## Premises and notation

A measurement returns $N$ readings $y_1,\dots,y_N$, one per channel. They depend on one unknown parameter $\theta$ through known differentiable functions $f_i(\theta)$:

$$y_i=f_i(\theta)+\varepsilon_i+b ,\qquad i=1,\dots,N. \tag{1}$$

The premises are as follows.

1. The channel noises $\varepsilon_i$ are independent Gaussian variables with mean zero and the same variance $s^2>0$.
2. The offset $b$ takes one value for all channels of a measurement. From one measurement to the next it is Gaussian with mean zero and variance $c^2$, and it is independent of every $\varepsilon_i$.
3. Neither $s$ nor $c$ depends on $\theta$, and both are known.

Here $c$ is the standard deviation of the offset. The common-mode noise is additive. The sensitivities are $g_i=\mathrm df_i/\mathrm d\theta$, taken at the true value of $\theta$ and not all zero. Vectors are columns, $\mathbf 1$ is the vector of $N$ ones, and

$$\bar g=\frac1N\sum_i g_i,\qquad D=\sum_i (g_i-\bar g)^2=\sum_i g_i^2-N\bar g^2. \tag{2}$$

The last equality follows from expanding the square and using $\sum_i g_i=N\bar g$.

## Covariance and Fisher information

Let $r=y-f(\theta)$ be the total noise vector, so that $r_i=\varepsilon_i+b$. Because $b$ and the $\varepsilon_i$ are independent with mean zero,

$$\langle r_ir_j\rangle=\langle\varepsilon_i\varepsilon_j\rangle+\langle b^2\rangle=s^2\delta_{ij}+c^2 .$$

In matrix form,

$$C=s^2 I+c^2\,\mathbf 1\mathbf 1^{T}. \tag{3}$$

For any nonzero vector $v$, $v^TCv=s^2v^Tv+c^2(\mathbf 1^Tv)^2>0$, so $C$ is invertible. The vector $r$ is a linear combination of independent Gaussian variables and is therefore jointly Gaussian. The log-likelihood is

$$\ell(\theta)=-\tfrac12\,[y-f(\theta)]^{T}C^{-1}[y-f(\theta)]+\text{const},$$

where the constant contains $\ln\det C$, which does not depend on $\theta$ by premise 3. Since $C^{-1}$ is symmetric, differentiation gives the score

$$\frac{\mathrm d\ell}{\mathrm d\theta}=g^{T}C^{-1}r .$$

Its mean is zero. The Fisher information is its variance:

$$F=g^{T}C^{-1}\langle rr^{T}\rangle C^{-1}g=g^{T}C^{-1}CC^{-1}g=g^{T}C^{-1}g . \tag{4}$$

By the Cramér–Rao theorem, every unbiased estimator of $\theta$ with finite variance has a variance of at least $1/F$ under these premises.

## Inverse of the covariance

Try an inverse of the same form as $C$, namely $(I-a\,\mathbf 1\mathbf 1^{T})/s^2$ with an unknown number $a$. Because $\mathbf 1^{T}\mathbf 1=N$, we have $(\mathbf 1\mathbf 1^{T})^2=N\,\mathbf 1\mathbf 1^{T}$, and

$$C\,\frac{I-a\,\mathbf 1\mathbf 1^{T}}{s^2}
=I+\left[\frac{c^2}{s^2}-a-\frac{aNc^2}{s^2}\right]\mathbf 1\mathbf 1^{T}.$$

The bracket must vanish. Multiplying it by $s^2$ gives $a(s^2+Nc^2)=c^2$, hence

$$C^{-1}=\frac1{s^2}\left[I-\frac{c^2}{s^2+Nc^2}\,\mathbf 1\mathbf 1^{T}\right]. \tag{5}$$

Inserting (5) into (4), with $g^{T}g=\sum_i g_i^2$ and $g^{T}\mathbf 1=\sum_i g_i$, yields the central result:

$$\boxed{F=\frac1{s^2}\left[\sum_i g_i^2-\frac{c^2\left(\sum_i g_i\right)^2}{s^2+Nc^2}\right]} \tag{6}$$

## Separation into pattern and mean

Substitute $\sum_i g_i^2=D+N\bar g^2$ and $\sum_i g_i=N\bar g$ into (6). The terms in $\bar g^2$ combine as

$$\frac{N\bar g^2}{s^2}\left[1-\frac{Nc^2}{s^2+Nc^2}\right]=\frac{N\bar g^2}{s^2+Nc^2},$$

so that

$$F=\frac{D}{s^2}+\frac{N\bar g^2}{s^2+Nc^2}. \tag{7}$$

The first term is the information in the differences between channels, and $c$ does not enter it. The second can be written $\bar g^2/(s^2/N+c^2)$. It is the information in the channel average, whose variance is $s^2/N+c^2$.

**Large offset variance.** As $c\to\infty$ at fixed $N$, $s$ and $g$, the second term of (7) tends to zero:

$$F_\infty=\frac{D}{s^2}=\frac1{s^2}\sum_i(g_i-\bar g)^2 . \tag{8}$$

In this limit the information comes from the deviations of the sensitivities from their mean. If all $g_i$ are equal, then $D=0$ and the information tends to zero.

**Fractional loss.** Without the offset, $F_0=\sum_i g_i^2/s^2$. Subtracting (6) and dividing by $F_0$ gives

$$\frac{F_0-F}{F_0}=\eta\,\kappa,\qquad
\eta=\frac{\left(\sum_i g_i\right)^2}{N\sum_i g_i^2},\qquad
\kappa=\frac{Nc^2}{s^2+Nc^2}. \tag{9}$$

The factor $\eta$ depends on the sensitivities alone. By the Cauchy–Schwarz inequality $0\le\eta\le1$, with $\eta=1$ when all $g_i$ are equal and $\eta=0$ when they sum to zero. The factor $\kappa$ depends on the noise and the number of channels, and it rises from 0 towards 1 as $c$ grows. It equals $\tfrac12$ at $c=s/\sqrt N$. For $N>1$, half of the largest possible loss is thus reached while the offset is still smaller than the noise of a single channel.

**Repeated readings.** Suppose each channel is read $M$ times with independent noise while $b$ keeps its value. Then $N$ becomes $MN$, $D$ becomes $MD$, and $\bar g$ is unchanged. Equation (7) becomes

$$F_M=\frac{MD}{s^2}+\frac{MN\bar g^2}{s^2+MNc^2}.$$

The first term grows in proportion to $M$. For $c>0$ the second never exceeds $\bar g^2/c^2$.

## The same result from a fitted offset

Let the offset now be an unknown constant $\beta$, fitted together with $\theta$. In addition to the channel readings there is one independent dark reading $z=\beta+\zeta$, with $\zeta$ Gaussian, of mean zero and variance $c^2>0$. The derivatives of the channel means with respect to $(\theta,\beta)$ are $(g_i,1)$, and those of the dark reading are $(0,1)$. Independent readings add their information, so the information matrix is

$$\mathcal F=\begin{pmatrix}\sum_i g_i^2/s^2&\sum_i g_i/s^2\\[2pt]\sum_i g_i/s^2&N/s^2+1/c^2\end{pmatrix}.$$

The variance bound for $\theta$ is the element $(\mathcal F^{-1})_{\theta\theta}$. For a two-by-two matrix its reciprocal is

$$\frac1{(\mathcal F^{-1})_{\theta\theta}}=\frac{\sum_i g_i^2}{s^2}-\frac{\left(\sum_i g_i\right)^2/s^4}{N/s^2+1/c^2}
=\frac1{s^2}\left[\sum_i g_i^2-\frac{c^2\left(\sum_i g_i\right)^2}{s^2+Nc^2}\right],$$

which is (6). Fitting the offset with a dark reading of variance $c^2$ therefore gives the same bound as placing the offset in the covariance. Removing the dark reading corresponds to $1/c^2\to0$ and gives (8).

## Two estimators

Now add the premise that $f$ is linear over the range considered, $f(\theta)=f(\theta_0)+g\,(\theta-\theta_0)$, with known $\theta_0$ and $g$.

**Weighted fit.** Consider

$$\hat\theta=\theta_0+\frac{g^{T}C^{-1}[y-f(\theta_0)]}{F}. \tag{10}$$

Inserting $y-f(\theta_0)=g(\theta-\theta_0)+r$ gives $\hat\theta=\theta+g^{T}C^{-1}r/F$. The estimator is unbiased, and by (4) its variance is $F/F^2=1/F$. It attains the Cramér–Rao bound. From (5), the weight on channel $i$ is

$$\frac{(C^{-1}g)_i}{F}=\frac{g_i-\kappa\bar g}{s^2F}.$$

If $D>0$, these weights sum to zero in the limit $\kappa\to1$, and a shared offset then cancels from the estimate.

**Unweighted fit.** Least squares with equal weights and no offset term gives

$$\tilde\theta=\theta_0+\frac{g^{T}[y-f(\theta_0)]}{g^{T}g}.$$

This is also unbiased, with error $g^{T}r/(g^{T}g)$. Its variance follows from (3):

$$\operatorname{Var}\tilde\theta=\frac{g^{T}Cg}{(g^{T}g)^2}
=\frac{s^2}{\sum_i g_i^2}+\frac{c^2\left(\sum_i g_i\right)^2}{\left(\sum_i g_i^2\right)^2}
=\frac{1+N\eta\,c^2/s^2}{F_0}. \tag{11}$$

For $\eta>0$ this variance grows without bound as $c$ increases, whereas that of the weighted fit tends to $1/F_\infty$ if $D>0$.

## Illustration: dark-level drift in infrared trench reflectance

**Optical model.** A periodic array of deep trenches is represented by a uniform, lossless layer at normal incidence. Its thickness is the trench depth $d$, and its effective refractive index $n_e$ is constant over the band. Two reflected waves are kept, one from the top of the layer and one from its bottom, with real amplitudes $r_1$ and $r_2$ independent of $d$ and of the wavenumber $\nu$ (reciprocal vacuum wavelength). The round trip adds the phase $4\pi n_e\nu d$, so the reflectance is

$$R(\nu)=\left|r_1+r_2\,e^{4\pi i n_e\nu d}\right|^2=A+B\cos(4\pi n_e\nu d),\qquad A=r_1^2+r_2^2,\quad B=2r_1r_2 .$$

The parameter sought is $\theta=d$, and the sensitivities are

$$g_i=\frac{\partial R(\nu_i)}{\partial d}=-4\pi n_e\nu_iB\sin(4\pi n_e\nu_id). \tag{12}$$

The constant $A$ drops out. The model uses the assumed values $d=$ 5000 nm, $n_e=$ 2.5 and $B=$ 0.1.

**Detector model.** One detector reads the channels in turn. Its signal is $S_i=G\,R(\nu_i)+P+e_i$, where the full-scale signal $G$ is known and equal in all channels, $P$ is the dark level and $e_i$ is independent noise. A dark level $P_0$, stored earlier, is subtracted and the result is divided by $G$:

$$y_i=\frac{S_i-P_0}{G}=R(\nu_i)+\frac{e_i}{G}+\frac{P-P_0}{G}.$$

This is (1) with $b=(P-P_0)/G$, provided that $P$ stays constant during one scan. The drift $P-P_0$ between scans is taken as Gaussian with mean zero and independent of the noise.

The exercise specifies $G=$ 50000 counts, a noise standard deviation of 50 counts and a drift standard deviation of 100 counts. Division by $G$ gives $s=$ 0.00100 and $c=$ 0.00200 in units of reflectance.

**Channels.** Nine channels run from 1020 cm⁻¹ to 1180 cm⁻¹ in steps of 20 cm⁻¹. The phase in (12) runs from 5.10 $\pi$ to 5.90 $\pi$. This interval lies between $5\pi$ and $6\pi$, where the sine is negative, so all nine sensitivities are positive. Their sums are

- $\sum_i g_i=$ 0.00218188 nm⁻¹,
- $\sum_i g_i^2=$ 5.97755 × 10⁻⁷ nm⁻².

Equation (9) then gives $\eta=$ 0.885 and $\kappa=$ 0.973, and the fraction of information lost is $\eta\kappa=$ 0.861.

**Depth uncertainty.** The standard deviations below are those of the model linearised about the assumed depth.

| Case | Expression | Standard deviation of $d$ (nm) |
|---|---|---|
| No drift | $F_0^{-1/2}$ | 1.29 |
| Drift, weighted fit | $F^{-1/2}$ from (6) | 3.47 |
| Drift, unweighted fit | square root of (11) | 7.41 |
| Limit of large drift, weighted fit | $F_\infty^{-1/2}$ from (8) | 3.81 |

The drift raises the standard deviation of the weighted fit by a factor of 2.68 over the drift-free case. The unweighted fit has a standard deviation 2.14 times that of the weighted fit on the same data. Half of the largest possible loss, $\eta/2$, is reached at $c=s/\sqrt N$, which here is a drift of 16.7 counts.

The standard deviation of the weighted fit levels off as the drift grows, while that of the unweighted fit keeps rising. Both are plotted against the standard deviation of the drift for the nine channels above, with the noise held at 50 counts and the full-scale signal at 50000 counts. The horizontal line marks the large-drift limit of the weighted fit, 3.81 nm.

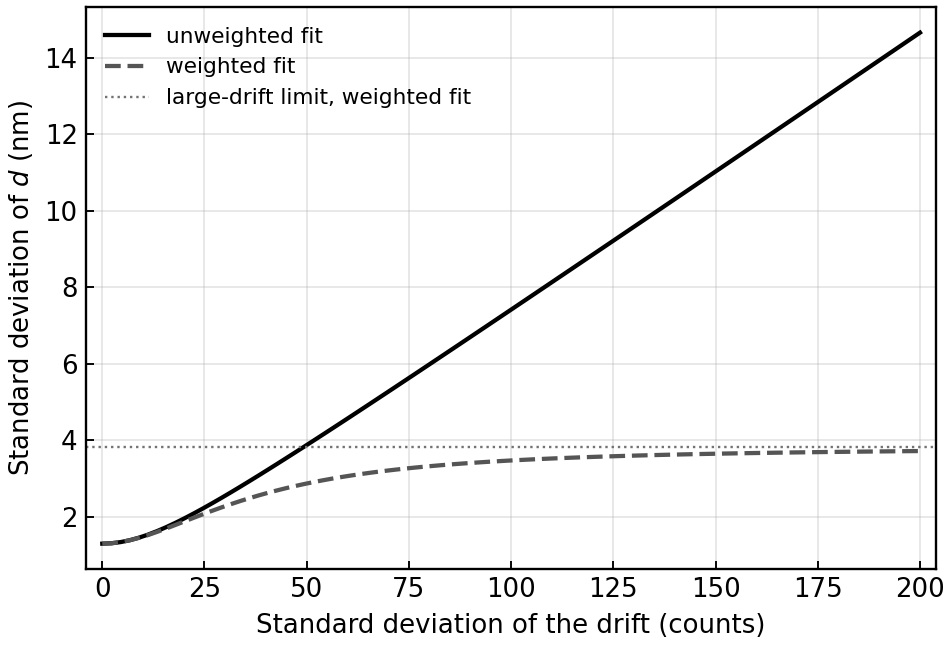

